# Partial finite-size corrections to defect charge-transition levels

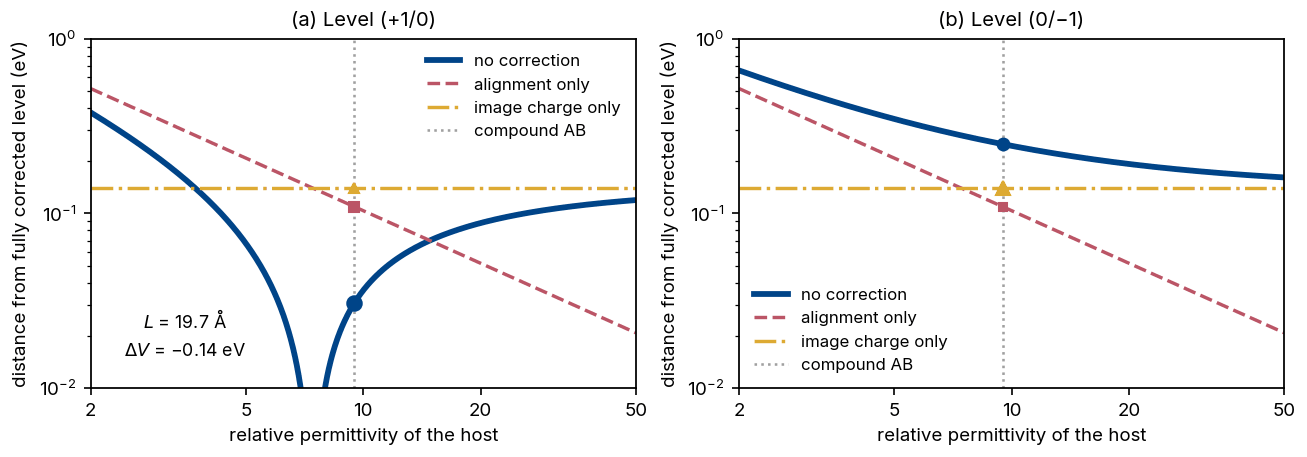

**Figure 1.** Absolute deviation of the (a) (+1/0) and (b) (0/−1) levels from their fully corrected values, for a substitutional defect in model compound AB. Host permittivity $\varepsilon$ is varied at fixed simple-cubic cell edge $L$ and potential alignment $\Delta V$; in real hosts, $\Delta V$ would generally change too. Markers: AB.

For (+1/0), each treatment has its own range (Fig. 1a). Image-charge correction alone is closest at low $\varepsilon$, alignment alone at high $\varepsilon$, and the uncorrected level between the two crossings that bound the lowest stretch of the blue curve. With $E_{\mathrm{ic}}\propto 1/(\varepsilon L)$ the image-charge energy for $|q|=1$, these crossings lie at $E_{\mathrm{ic}}=2|\Delta V|$ and $|\Delta V|/2$. The window therefore spans a factor of four in permittivity for any fixed $L$ and nonzero $\Delta V$ of this sign; a larger cell moves it to higher $\varepsilon$ if $|\Delta V|$ falls faster than $1/L$.

The uncorrected level benefits from cancellation: alignment raises (+1/0), whereas the image term lowers it. Both terms raise (0/−1), so the dip disappears and the best partial treatment changes at a single crossing (Fig. 1b), at the permittivity of the dip in (a). For AB, omitting both corrections costs only about 0.03 eV in (+1/0) but roughly eight times as much in (0/−1).